\section*{Reading screening from a high-injection silicon base}

Take a silicon solar-cell base in a steady state with free densities $n=p$. The model omits dopants, treats carriers as nondegenerate, and applies linear Debye--H\"uckel screening at every density used. Excitons are neutral, and their energy is assumed independent of screening. Energies are in joules, $e>0$, and $k$ is Boltzmann's constant.

The following data were made for this exercise and rounded as readings are:
\begin{itemize}
\item temperature $T=300$ K;
\item free-electron density $n=5.0 \times 10^{16}$ cm$^{-3}$, with standard error $3\%$;
\item quasi-Fermi separation divided by $e$, $V=0.790$ V, with standard error $1$ mV;
\item ionised fraction $\alpha=n/(n+n_x)=0.950$, with standard error $0.005$, where $n_x$ is the exciton density.
\end{itemize}
Infer the unscreened intrinsic density $n_{i0}$ and the unscreened Saha constant $K_0$. Use $\varepsilon=\varepsilon_r\varepsilon_0$ with the compiled value $\varepsilon_r=11.7$ (Ioffe Institute, 300 K).

\subsection*{1. Find the carrier shift}

\textbf{Predict:} does screening raise or lower a carrier's chemical potential at fixed density?

The linearised Poisson equation gives, around a charge $e$,
\begin{equation}
\phi=\frac{e\,e^{-\kappa r}}{4\pi\varepsilon r},\qquad
\kappa^2=\frac{e^2(n+p)}{\varepsilon kT}.
\end{equation}
Subtracting the bare potential leaves $-e\kappa/(4\pi\varepsilon)$ at the origin. Charging the carrier from zero to $e$ at fixed $\kappa$ gives
\begin{equation}
\Delta\mu=-\int_0^1\frac{\lambda e^2\kappa}{4\pi\varepsilon}\,d\lambda
=-\frac{\kappa e^2}{8\pi\varepsilon}.
\end{equation}
It is lowered, equally for electrons and holes.

\subsection*{2. Invert mass action}

\textbf{Predict:} what factor do the two shifts put into $np$?

Define $\ell=e^2/(4\pi\varepsilon kT)$ and $u=\kappa\ell$. The two chemical potentials sum to $eV$, so
\begin{equation}
np=n_{i0}^2e^{eV/kT+u},\qquad
n_{i0}=n\,e^{-eV/(2kT)-u/2}.
\end{equation}
At $V=0$ this is the equilibrium law. With $n=p$, $u=\sqrt{8\pi\ell^3n}$. The data give $\ell=4.76$ nm, $u=0.368$ and $n_{i0}=9.62 \times 10^{9}$ cm$^{-3}$.

\subsection*{3. Invert the Saha equilibrium}

Excitons have chemical potential $eV$ and no shift. Hence
\begin{equation}
\frac{np}{n_x}=K_0e^u,\qquad
K_0=\frac{n\alpha}{1-\alpha}e^{-u},
\end{equation}
which gives $K_0=6.57 \times 10^{17}$ cm$^{-3}$.

\subsection*{4. Carry the errors through}

\textbf{Predict:} does a density error pass unchanged into $K_0$?

Since $du/d\ln n=u/2$,
\begin{align}
d\ln n_{i0}&=\left(1-\frac u4\right)d\ln n-\frac{e\,dV}{2kT},\\
d\ln K_0&=\left(1-\frac u2\right)d\ln n+\frac{d\alpha}{\alpha(1-\alpha)}.
\end{align}
Screening reduces the density coefficient here. Take $T$ and $\varepsilon_r$ as fixed and the three reading errors as independent. Adding the terms in quadrature gives first-order relative standard errors of $3.3\%$ in $n_{i0}$ and $11\%$ in $K_0$. The fraction reading contributes more to the latter than the density reading.

\subsection*{5. Use the inferred constants}

\textbf{Predict:} does $\alpha$ keep falling as $n$ rises?

From the Saha relation,
\begin{equation}
\alpha=\frac{1}{1+(n/K_0)e^{-u}},\qquad
\frac{d}{d\ln n}\ln\!\left(\frac{n}{K_0}e^{-u}\right)=1-\frac u2.
\end{equation}
The derivative changes from positive to negative at $u=2$, so $\alpha$ has its minimum there:
\begin{equation}
n_*=\frac{1}{2\pi\ell^3},\qquad
\alpha_{\min}=\frac{1}{1+n_*/(K_0e^2)},
\end{equation}
where $e^2$ in the last denominator is $\exp(2)$. The model predicts $n_*=1.48 \times 10^{18}$ cm$^{-3}$ and $\alpha_{\min}=0.767$. Its standard error, $\alpha_{\min}(1-\alpha_{\min})\,\sigma_{K_0}/K_0$, is $0.019$. At this same density the coefficient of $d\ln n$ in $d\ln K_0$ vanishes: a fraction measured there determines $K_0$ without a first-order density error.

Step 5 is plotted as $\alpha$ against $n$, with $T=300$ K, $\varepsilon_r=11.7$ and $K_0$ held at its inferred value; the second curve keeps the same $K_0$ but sets $u=0$. With screening, $\alpha$ falls to its minimum at $n_*$ and then rises, whereas without screening it keeps falling.

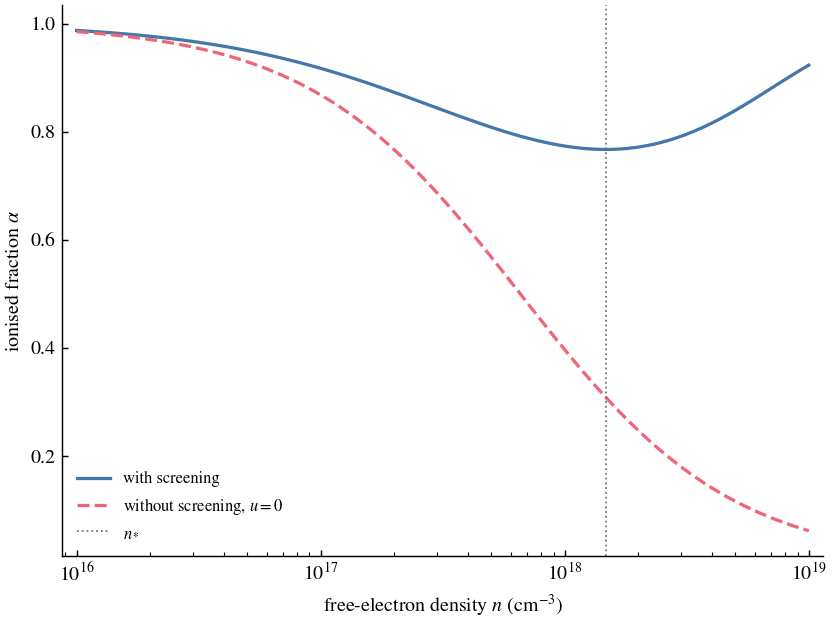

